\section{Premises}

I work with real orthonormal spin orbitals. The labels $i,j,k,l$ denote orbitals occupied in a Hartree--Fock determinant $|0\rangle$, and $a,b,c,e$ denote virtual orbitals; a label used as an operator annihilates an electron in that orbital. The Hartree--Fock condition gives $f_{ia}=0$ for the Fock matrix. The occupied orbitals are any orthogonal transform of the canonical ones, so $f_{il}$ need not vanish for $i\neq l$. I assume that the lowest virtual eigenvalue of the Fock matrix exceeds the highest occupied one by a gap $\Delta>0$.

I split the normal-ordered Hamiltonian into the Fock operator $\hat f_N$ and the two-electron part $\hat V_N$. The doubles operator
\begin{equation}
\hat T_2=\sum_{i<j}\sum_{a<b}t^{ij}_{ab}\,a^\dagger b^\dagger j\,i
\end{equation}
is given and stays fixed throughout. It drives the triply excited determinants through the source
\begin{equation}
W^{ijk}_{abc}=\langle\Phi^{ijk}_{abc}|\hat V_N\hat T_2|0\rangle,\qquad
|\Phi^{ijk}_{abc}\rangle=a^\dagger b^\dagger c^\dagger k\,j\,i\,|0\rangle .
\end{equation}
I treat $W$ and the triples amplitudes $t$ as vectors with components $i<j<k$, $a<b<c$, and extend all amplitudes to other index orders by antisymmetry. With $A$ the matrix of $\hat f_N$ between triply excited determinants, I define the perturbative connected triples energy in the full virtual space by
\begin{equation}\label{eq:def}
At=-W,\qquad E_{\rm full}=W^Tt=-W^TA^{-1}W .
\end{equation}

\section{The triples operator for non-canonical orbitals}

Because $f_{ia}=0$, the operator $\hat f_N$ annihilates $|0\rangle$, and its commutators do not mix occupied with virtual orbitals:
\begin{equation}
[\hat f_N,a^\dagger]=\sum_e f_{ea}\,e^\dagger,\qquad
[\hat f_N,i]=-\sum_l f_{il}\,l .
\end{equation}
I commute $\hat f_N$ through the six operators of each triple excitation and collect the coefficient of $|\Phi^{ijk}_{abc}\rangle$:
\begin{equation}\label{eq:A}
\begin{split}
(At)^{ijk}_{abc}={}&\sum_e\left(f_{ae}t^{ijk}_{ebc}+f_{be}t^{ijk}_{aec}+f_{ce}t^{ijk}_{abe}\right)\\
&-\sum_l\left(f_{il}t^{ljk}_{abc}+f_{jl}t^{ilk}_{abc}+f_{kl}t^{ijl}_{abc}\right).
\end{split}
\end{equation}
In canonical orbitals $A$ is diagonal, and each element is a sum of three virtual minus three occupied eigenvalues, hence at least $3\Delta$. A rotation among the occupied or among the virtual orbitals acts on the determinants as an orthogonal matrix $O$, with $W\to OW$ and $A\to OAO^T$. The eigenvalues of the symmetric matrix $A$ are therefore at least $3\Delta$ in every basis, and $E_{\rm full}$ does not depend on the localisation.

Completing the square gives a minimum principle:
\begin{equation}\label{eq:J}
\begin{split}
J(t)&=t^TAt+2W^Tt\\
&=E_{\rm full}+(t+A^{-1}W)^TA\,(t+A^{-1}W).
\end{split}
\end{equation}
Since $A$ is positive definite, $J$ takes its minimum $E_{\rm full}$ at the solution of Eq.~\eqref{eq:def}.

\section{Triples natural orbitals}

For each pair I arrange the doubles amplitudes as a matrix, $(T^{ij})_{ab}=t^{ij}_{ab}$, and adopt the pair density $T^{ij}(T^{ij})^T$. It is symmetric and positive semidefinite, since its quadratic form on a vector $y$ is $|(T^{ij})^Ty|^2$. Its eigenvectors are the pair natural orbitals (PNOs), and its eigenvalues are their occupations. I retain the PNOs whose occupation exceeds a non-negative threshold and call their span the pair space $\mathcal P^{ij}$. From here on $D^{ij}$ denotes the pair density with the discarded occupations set to zero, so that it is positive semidefinite with range $\mathcal P^{ij}$.

The triples natural orbitals (TNOs) are the eigenvectors of the average
\begin{equation}\label{eq:D}
D^{ijk}=\tfrac13\left(D^{ij}+D^{ik}+D^{jk}\right),\qquad D^{ijk}y_\mu=n_\mu y_\mu .
\end{equation}
To find the range of this matrix I first find its kernel. Each pair density has a symmetric square root, so for any vector $y$
\begin{equation}
3\,y^TD^{ijk}y=\left|(D^{ij})^{1/2}y\right|^2+\left|(D^{ik})^{1/2}y\right|^2+\left|(D^{jk})^{1/2}y\right|^2 .
\end{equation}
This shows that $n_\mu\ge0$. If $D^{ijk}y=0$, the three non-negative terms vanish separately, and each pair density annihilates $y$. Conversely, a vector annihilated by all three is annihilated by their average. Hence
\begin{equation}
\ker D^{ijk}=\ker D^{ij}\cap\ker D^{ik}\cap\ker D^{jk}.
\end{equation}
The range of a symmetric matrix is the orthogonal complement of its kernel, and the complement of an intersection of subspaces is the sum of their complements. Therefore
\begin{equation}\label{eq:range}
\operatorname{ran}D^{ijk}=\mathcal P^{ij}+\mathcal P^{ik}+\mathcal P^{jk}.
\end{equation}
The TNOs of non-zero occupation are thus an orthonormal basis for the sum of the three pair spaces, whether or not these overlap. Their number lies between the largest of the three pair dimensions and the sum of all three.

I now retain the TNOs with $n_\mu>\eta$, where $\eta\ge0$, and let $Q$ project onto the discarded ones. Taking the trace of Eq.~\eqref{eq:D} with $Q$ gives
\begin{equation}
\operatorname{tr}(QD^{ij})+\operatorname{tr}(QD^{ik})+\operatorname{tr}(QD^{jk})=3\sum_{n_\mu\le\eta}n_\mu .
\end{equation}
Each term on the left is non-negative, so no pair loses more density than three times the discarded occupation. For a single normalised PNO $p$ of occupation $\nu>0$, the matrix $D^{ijk}-\tfrac13\nu\,pp^T$ is positive semidefinite. I evaluate its quadratic form on $Qp$, and use $p^TQp=|Qp|^2$:
\begin{equation}
\tfrac13\nu\,|Qp|^4\le (Qp)^TD^{ijk}Qp\le\eta\,|Qp|^2,
\qquad\text{so}\qquad |Qp|^2\le\frac{3\eta}{\nu}.
\end{equation}
At $\eta=0$ every retained PNO of the three pairs lies wholly in the TNO space.

\section{The triples equations in the TNO spaces}

Within the retained space of each triple I diagonalise the virtual Fock block. This rotation leaves the space unchanged and gives semicanonical orbitals, the orthonormal columns of a matrix $C^{ijk}$, with energies $\varepsilon^{ijk}_a$. I restrict the amplitudes of each triple to excitations into its own orbitals. Determinants with different occupied triples are orthogonal whatever their virtual orbitals are, so the restricted amplitudes are embedded in the full set by a matrix $B$ with $B^TB=1$. From here on $t$ denotes the restricted amplitudes, and $W$ stands for $B^TW$.

The functional \eqref{eq:J} then contains the matrix $B^TAB$, which I split as $d+F$. The virtual terms of Eq.~\eqref{eq:A} stay within one triple and are diagonal in its semicanonical orbitals. Together with the diagonal occupied terms they form the diagonal matrix
\begin{equation}
d^{ijk}_{abc}=\varepsilon^{ijk}_a+\varepsilon^{ijk}_b+\varepsilon^{ijk}_c-f_{ii}-f_{jj}-f_{kk}.
\end{equation}
The off-diagonal occupied terms couple triples that differ in one orbital:
\begin{equation}\label{eq:F}
(Ft)^{ijk}_{abc}=-\sum_{l\ne i}f_{il}\,\tilde t^{\,ljk}_{abc}-\sum_{l\ne j}f_{jl}\,\tilde t^{\,ilk}_{abc}-\sum_{l\ne k}f_{kl}\,\tilde t^{\,ijl}_{abc}.
\end{equation}
The tilde denotes projection into the space of $ijk$; for the first term
\begin{equation}
\tilde t^{\,ljk}_{abc}=\sum_{a'b'c'}S_{aa'}S_{bb'}S_{cc'}\,t^{ljk}_{a'b'c'},\qquad S=(C^{ijk})^TC^{ljk}.
\end{equation}
The matrix $F$ is symmetric and has a zero diagonal. Since $B$ preserves norms, the eigenvalues of $d+F$ are at least $3\Delta$, and so are its diagonal elements, which form $d$. Both matrices can therefore be inverted.

Minimising the restricted functional gives $(d+F)t=-W$. The semicanonical approximation T0 is defined by dropping $F$ from this equation. The two energies are
\begin{equation}\label{eq:two}
E=-W^T(d+F)^{-1}W,\qquad E_{\rm T0}=-W^Td^{-1}W .
\end{equation}
A minimum over a subspace cannot lie below the minimum over the whole space, so $E\ge E_{\rm full}$. I call $E-E_{\rm full}$ the space error and $E-E_{\rm T0}$ the T0 error; the latter compares two energies in the same TNO spaces.

\section{The T0 error}

Multiplying $F=(d+F)-d$ by the two inverses, in either order, gives
\begin{equation}
(d+F)^{-1}=d^{-1}-d^{-1}F(d+F)^{-1}=d^{-1}-(d+F)^{-1}Fd^{-1}.
\end{equation}
I insert the second form into the right-hand side of the first:
\begin{equation}\label{eq:res}
(d+F)^{-1}=d^{-1}-d^{-1}Fd^{-1}+d^{-1}F(d+F)^{-1}Fd^{-1}.
\end{equation}
Now I define $t_0=d^{-1}W$, so that the T0 amplitudes are $-t_0$. Placing Eq.~\eqref{eq:res} between $-W^T$ and $W$ yields
\begin{equation}\label{eq:main}
E-E_{\rm T0}=+\,t_0^TFt_0-R,\qquad R=(Ft_0)^T(d+F)^{-1}(Ft_0).
\end{equation}
The eigenvalues of $(d+F)^{-1}$ are positive and at most $1/(3\Delta)$, so
\begin{equation}\label{eq:bound}
0\le R\le\frac{|Ft_0|^2}{3\Delta}.
\end{equation}
The remainder is thus of second order in $F$, and
\begin{equation}
E-E_{\rm T0}=t_0^TFt_0+O(F^2).
\end{equation}
Because $R\ge0$, the corrected energy $E_{\rm T0}+t_0^TFt_0$ is an upper bound to $E$. The first-order term changes sign with $F$, so the argument gives no such bound for $E_{\rm T0}$ itself.

To display the individual Fock elements, I expand $t_0$ in one virtual basis common to all triples and define the occupied-space matrix
\begin{equation}
\gamma_{il}=\sum_{j<k}\sum_{a<b<c}(t_0)^{ijk}_{abc}\,(t_0)^{ljk}_{abc}.
\end{equation}
In $t_0^TFt_0$ the projections of Eq.~\eqref{eq:F} drop out, since each projected amplitude is contracted with one that already lies in the space of $ijk$. I replace the sum over $i<j<k$ by one sixth of the unrestricted sum. By antisymmetry the three terms of Eq.~\eqref{eq:F} then contribute equally, which leaves a factor $1/2$. That factor turns the unrestricted sum over $j,k$ into the sum over $j<k$, and I obtain
\begin{equation}\label{eq:gamma}
t_0^TFt_0=-\sum_{i\ne l}f_{il}\gamma_{il}=-2\sum_{i<l}f_{il}\gamma_{il}.
\end{equation}
At fixed $W$, $d$ and TNO spaces, $\gamma$ does not depend on $F$. The T0 error is therefore linear in the off-diagonal elements $f_{il}$ to leading order, provided the sum in Eq.~\eqref{eq:gamma} is non-zero. If that sum vanishes, the error is $-R$, which is non-positive and of at least second order.

With a singles operator $\hat T_1$, the (T) correction contains the further term $-Z^T(d+F)^{-1}W$, where $Z^{ijk}_{abc}=\langle\Phi^{ijk}_{abc}|\hat V_N\hat T_1|0\rangle$. Equation~\eqref{eq:res} shows that this term adds $(d^{-1}Z)^TFt_0+O(F^2)$ to the T0 error, again a first-order contribution. The premises of these results are real orbitals, $f_{ia}=0$, a positive gap and fixed singles and doubles amplitudes.

\section{Illustration: banana and $\sigma$--$\pi$ orbitals in a model of N$_2$}

\subsection{The model and its TNO spaces}

I model the triple bond of N$_2$ by three doubly occupied orbitals $\sigma,\pi_x,\pi_y$, with no other occupied orbitals and with $\hat T_1=0$. Every energy, amplitude and coupling below is an assumed parameter, and the results are those of the model. The three orbitals differ in symmetry about the bond axis, so the occupied Fock matrix of each spin is $\operatorname{diag}(\varepsilon_\sigma,\varepsilon_\pi,\varepsilon_\pi)$. I write $\delta=\varepsilon_\pi-\varepsilon_\sigma$.

Each of the six occupied spin orbitals $m$ is even under reflection in the plane that bisects the bond. I give it two canonical virtual partners of the same spin and axial symmetry: an odd one, $u_m$, of energy $\varepsilon_u$, and an even one, $v_m$, of energy $\varepsilon_v$. With weights $s_m=s>0$ for $\sigma$ and $s_m=1$ for $\pi$, I define
\begin{equation}
\begin{gathered}
\hat X_u=\sum_m\sqrt{s_m}\,u_m^\dagger m,\qquad
\hat X_v=\sum_m\sqrt{s_m}\,v_m^\dagger m,\\
\hat Y=\sum_m\left(u_m^\dagger v_m+v_m^\dagger u_m\right).
\end{gathered}
\end{equation}
For the doubles, and for the part $\hat V_1$ of $\hat V_N$ that changes the excitation level by one, I assume
\begin{equation}
\hat T_2=-\tfrac12\left(\tau_u\hat X_u^2+\tau_v\hat X_v^2\right),\qquad
\hat V_1=\kappa\left(\hat X_u\hat Y+\hat Y\hat X_u^\dagger\right),
\end{equation}
with positive $\tau_u,\tau_v,\kappa$. Both operators are even under the reflection, because $\hat X_u$ and $\hat Y$ are odd and $\hat X_v$ is even. The operators $\hat X_u$ and $\hat X_v$ commute, while $[\hat Y,\hat X_u]=\hat X_v$, $[\hat Y,\hat X_v]=\hat X_u$ and $\hat Y|0\rangle=0$. The triply excited part of $\hat V_N\hat T_2|0\rangle$ is therefore
\begin{equation}\label{eq:src}
\kappa\hat X_u[\hat Y,\hat T_2]|0\rangle=-\kappa(\tau_u+\tau_v)\,\hat X_u^2\hat X_v|0\rangle .
\end{equation}

I write the twelve-dimensional virtual space as a product of a six-dimensional space for the label $m$ and a two-dimensional space for the type, $u$ or $v$. Let $x_m$ be $\sqrt{s_m}$ times the unit vector of label $m$. For a given triple, each of the three type assignments $uuv$, $uvu$, $vuu$ arises twice in Eq.~\eqref{eq:src}. With the unit vector $\chi=(uuv+uvu+vuu)/\sqrt3$ I obtain
\begin{equation}\label{eq:TW}
\begin{gathered}
T^{ij}=-\left(x_ix_j^T-x_jx_i^T\right)\otimes\operatorname{diag}(\tau_u,\tau_v),\\
W^{ijk}=-\sqrt\omega\,(x_i\wedge x_j\wedge x_k)\otimes\chi,\qquad
\omega=12\kappa^2(\tau_u+\tau_v)^2 .
\end{gathered}
\end{equation}
The scalar product of two wedge products is the determinant of the scalar products of their factors. Equation~\eqref{eq:TW} is linear in each $x_i$, so it holds for rotated occupied orbitals when the $x_i$ are rotated with them.

I set both truncation thresholds to zero. The pair space is the span of $x_i,x_j$ combined with both types and has dimension four. By Eq.~\eqref{eq:range}, the TNO space is the span of $x_i,x_j,x_k$ combined with both types and has dimension six. It contains $W^{ijk}$, and the virtual Fock matrix maps it into itself. Every component of the source has the virtual energy $2\varepsilon_u+\varepsilon_v$.

\subsection{The $\sigma$--$\pi$ orbitals}

These orbitals are canonical in the model, so $F=0$, and the solution of Eq.~\eqref{eq:def} lies in the TNO spaces. Among the twenty occupied triples, 4 contain no $\sigma$ spin orbital, 12 contain one and 4 contain two. A triple with $n$ of them has $|W^{ijk}|^2=\omega s^n$ and the denominator $\bar d+(n-1)\delta$, where $\bar d=2\varepsilon_u+\varepsilon_v-\varepsilon_\sigma-2\varepsilon_\pi$. Both energies of Eq.~\eqref{eq:two} then equal
\begin{equation}\label{eq:full}
E_{\rm full}=-\omega\left[\frac{4}{\bar d-\delta}+\frac{12s}{\bar d}+\frac{4s^2}{\bar d+\delta}\right].
\end{equation}

\subsection{The banana orbitals}

For each spin I form three equivalent orthonormal orbitals,
\begin{equation}
b_i=\frac{\sigma}{\sqrt3}+\sqrt{\frac23}\left(\pi_x\cos\theta_i+\pi_y\sin\theta_i\right),\qquad
\theta_i=\frac{2\pi(i-1)}{3},\quad i=1,2,3 .
\end{equation}
A matrix $\operatorname{diag}(g_\sigma,g_\pi,g_\pi)$ is $g_\pi$ times the identity plus $g_\sigma-g_\pi$ times the projector onto $\sigma$, and every element of that projector is $1/3$ in the banana basis. Applied to the Fock matrix and to $M_{il}=x_i^Tx_l$, this gives for $i\ne l$ of equal spin
\begin{equation}
f_{ii}=\frac{\varepsilon_\sigma+2\varepsilon_\pi}{3},\quad
f_{il}=-\frac\delta3,\quad
M_{ii}=\frac{s+2}{3},\quad
M_{il}=\frac{s-1}{3}.
\end{equation}

For a triple with $i,j$ of one spin and $k$ of the other, Eqs.~\eqref{eq:D} and \eqref{eq:TW} give
\begin{equation}
\begin{split}
D^{ijk}=\tfrac13\big[&2M_{11}\left(x_ix_i^T+x_jx_j^T+x_kx_k^T\right)\\
&-M_{12}\left(x_ix_j^T+x_jx_i^T\right)\big]\otimes\operatorname{diag}(\tau_u^2,\tau_v^2).
\end{split}
\end{equation}
The first factor, including the $1/3$, has the eigenvectors $x_i\pm x_j$ with eigenvalues $\nu_\pm=(2M_{11}\mp M_{12})(M_{11}\pm M_{12})/3$, and $x_k$ with eigenvalue $\nu_k=2M_{11}^2/3$:
\begin{equation}
\nu_+=\frac{(2s+1)(s+5)}{27},\qquad \nu_-=\frac{s+1}{3},\qquad \nu_k=\frac{2(s+2)^2}{27}.
\end{equation}
The six non-zero TNO occupations are these three numbers times $\tau_u^2$ or $\tau_v^2$.

All $f_{ii}$ are equal, so $d$ acts on the source as the number $\bar d$, and $t_0=W/\bar d$. The rotation preserves $|W|^2$, whence
\begin{equation}\label{eq:T0}
E_{\rm T0}=-\frac{\omega\,(4+12s+4s^2)}{\bar d}.
\end{equation}
The matrix $\gamma$ formed from $W/\bar d$ transforms like $f$. In the $\sigma$--$\pi$ basis it is diagonal, because the sources of different triples are orthogonal there. A $\sigma$ spin orbital is completed to a triple by four $\sigma\pi$ pairs and six $\pi\pi$ pairs, so $\gamma_{\sigma\sigma}=\omega s(4s+6)/\bar d^2$. A $\pi$ spin orbital is completed by one $\sigma\sigma$ pair, six $\sigma\pi$ pairs and three $\pi\pi$ pairs, so $\gamma_{\pi\pi}=\omega(s^2+6s+3)/\bar d^2$. The off-diagonal banana element is one third of the difference, and Eq.~\eqref{eq:gamma} contains twelve ordered pairs of equal spin:
\begin{equation}\label{eq:first}
\gamma_{12}=-\frac{\omega(1-s^2)}{\bar d^2},\qquad
t_0^TFt_0=-12f_{12}\gamma_{12}=-\frac{4\omega\delta(1-s^2)}{\bar d^2}.
\end{equation}

To obtain $E$, I apply $F$ to the source. Projecting $W^J$ into the space of another triple $I$ projects each factor of its wedge product into a three-dimensional span. The wedge products of three vectors in that span are all proportional, so the projection is $W^I$ times $W^I\cdot W^J/|W^I|^2$.

The two triples of uniform spin have no coupling partners and have $|W^I|^2=\omega s$ each. I label a mixed triple by $(r,k)$, where $(i,j,r)$ is a cyclic order of $(1,2,3)$ for the majority spin. In Eq.~\eqref{eq:F} a change of $k$ carries the coefficient $-f_{12}=\delta/3$ and the projection factor $M_{12}/M_{11}=(s-1)/(s+2)$. A change of $r$ carries $+f_{12}=-\delta/3$, since restoring the cyclic order takes one transposition. Its projection factor is
\begin{equation}
\frac{M_{12}^2-M_{11}M_{12}}{M_{11}^2-M_{12}^2}=\frac{1-s}{2s+1}.
\end{equation}
Each mixed triple has two neighbours of each kind, so $(FW)^I=\lambda W^I$ with
\begin{equation}
\lambda=-\frac{2\delta}{3}\left[\frac{1-s}{2s+1}+\frac{1-s}{s+2}\right]=-\frac{2\delta(1-s^2)}{(2s+1)(s+2)}.
\end{equation}
The mixed part of the source is thus an eigenvector of $d+F$. Its squared norm is $|W|^2-2\omega s=2\omega(2s+1)(s+2)$, and therefore
\begin{equation}\label{eq:loc}
E=-\omega\left[\frac{2s}{\bar d}+\frac{2(2s+1)(s+2)}{\bar d+\lambda}\right].
\end{equation}
Subtracting Eq.~\eqref{eq:T0} gives the T0 error, and Eq.~\eqref{eq:main} gives the remainder:
\begin{equation}\label{eq:err}
E-E_{\rm T0}=-\frac{4\omega\delta(1-s^2)}{\bar d\,(\bar d+\lambda)},\qquad
R=\frac{2\omega(2s+1)(s+2)\lambda^2}{\bar d^2(\bar d+\lambda)}.
\end{equation}
To first order in $\delta$ this reproduces Eq.~\eqref{eq:first}. Expanding Eq.~\eqref{eq:full} in $\delta$ at fixed $\bar d$ gives the same zeroth-order and first-order terms as Eq.~\eqref{eq:loc}, so the space error begins at second order. For $s=1$ both $\gamma_{12}$ and $\lambda$ vanish, and $E=E_{\rm T0}$ even though $f_{12}\neq0$. A linear error in this model thus requires that the $\sigma$ and $\pi$ orbitals differ both in energy and in weight.

\subsection{Numbers}

I assume $\varepsilon_\sigma=-28$~eV, $\varepsilon_\pi=-16$~eV, $\varepsilon_u=8$~eV, $\varepsilon_v=20$~eV, $\kappa=2$~eV, $s=0.25$, $\tau_u=0.1$ and $\tau_v=0.05$. These give $\Delta=24$~eV, $\delta=12$~eV, $\bar d=96$~eV, $\omega=1.08$~eV$^2$ and $\lambda=-6.67$~eV. The TNO occupation factors of a mixed banana triple are $\nu_+=0.292$, $\nu_-=0.417$ and $\nu_k=0.375$.

With $\sigma$--$\pi$ orbitals, $E_{\rm T0}=E=E_{\rm full}=-87.68$~meV. With banana orbitals, $E_{\rm T0}=-81.56$~meV and $E=-87.23$~meV. The banana T0 energy thus misses 6.5\% of $E$, and its error is larger in magnitude than the space error of $0.449$~meV. The remainder $R=0.394$~meV lies below the bound of $0.488$~meV from Eq.~\eqref{eq:bound}.

To isolate the dependence on $f_{12}$, I evaluate Eqs.~\eqref{eq:first} and \eqref{eq:err} with the splitting halved and quartered at fixed $\bar d$, $\omega$ and $s$:
\begin{center}
\begin{tabular}{lcccc}
\hline
splitting & $f_{12}$ (eV) & $E-E_{\rm T0}$ (meV) & $t_0^TFt_0$ (meV) & $R$ (meV)\\
\hline
$\delta$ & $-4.00$ & $-5.667$ & $-5.273$ & $0.394$\\
$\delta/2$ & $-2.00$ & $-2.732$ & $-2.637$ & $0.095$\\
$\delta/4$ & $-1.00$ & $-1.342$ & $-1.318$ & $0.023$\\
\hline
\end{tabular}
\end{center}
The successive halvings reduce the T0 error by factors of 2.07 and 2.04, approaching the factor 2 of a linear term, and the remainder by factors of 4.15 and 4.07, approaching the factor 4 of a quadratic one. At the full splitting, the first-order term $t_0^TFt_0$ accounts for 93.1\% of the model's T0 error.

Equations~\eqref{eq:first} and \eqref{eq:err} also tie the T0 error to the weight $s$, so I plot it against $s$ for the banana orbitals, together with its first-order term and the space error, at fixed $\delta=12$~eV, $\bar d=96$~eV and $\omega=1.08$~eV$^2$. The first-order term follows the T0 error closely and exceeds it by the remainder $R\ge0$. Both change sign at $s=1$, where only the space error remains, so $E_{\rm T0}$ lies above $E$ for $s<1$ and below it for $s>1$.

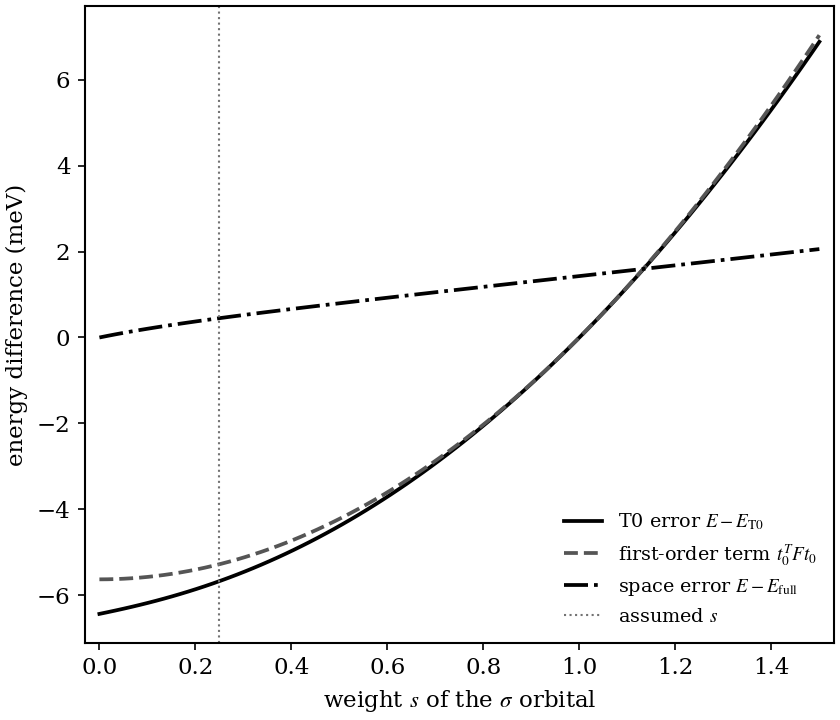

